For an elliptic silicon nanowire along [110] on a (001) wafer, a single parabolic trial function gives the lowest level of each valley group in closed form:

$$E \approx \frac{3\hbar^2}{2}\left(\frac{1}{m_y a^2}+\frac{1}{m_z b^2}\right)$$

Here $a$ and $b$ are the semi-axes across the width and height, and $m_y$, $m_z$ the masses in those directions. Valleys A are the two along [001]; valleys B are the four in the wafer plane. The errors are taken against the exact level of the same effective-mass model, with hard walls and parabolic valleys, so they don't depend on wire size.

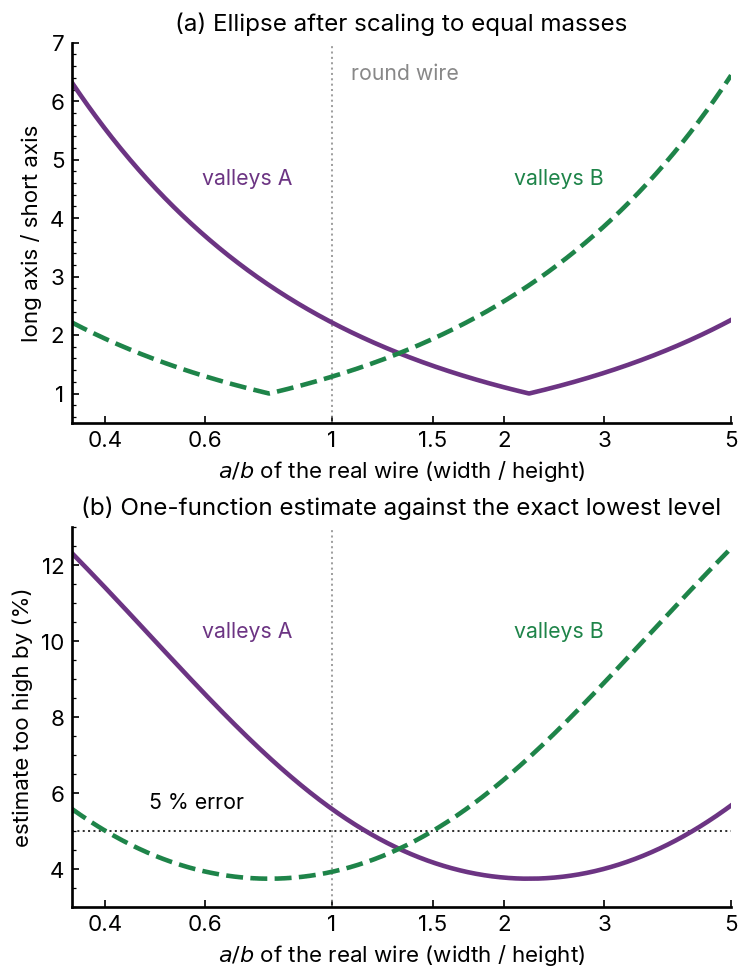

**Panel (a), the two kinks.** Multiplying each length by the square root of its mass makes the mass isotropic. At a kink, the rescaled wire is a circle. Neither kink lies at the round wire.

**Panel (b), the two minima.** They sit under the kinks and share one depth. This remainder belongs to the trial function: a parabola replaces the Bessel function of the disc, giving $6/5.783 = 1.0375$ times the exact level.

**Panel (b), the 5 % line.** Carry any of its four crossings up to the same curve in (a). You land each time at an axis ratio just under 2. That is the working rule, whichever valley is involved.

**Panel (b), between purple falling and green rising through 5 %.** Here the formula serves both groups: $a/b$ from about 1.15 to 1.5. The round wire lies outside; its dotted line shows which group spoils it.

**Panel (b), where the curves cross.** Both levels are too high by the same factor, so their splitting is too, and the percentage error carries over unchanged.

**Panel (b), everything below 5 %.** Divide the estimate by 1.0375. The circle becomes exact, and at the 5 % line $1.05/1.0375 = 1.012$ remains: an error of at most 1.2 % over the same range.

A run of the calculation behind this needed 0.14 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
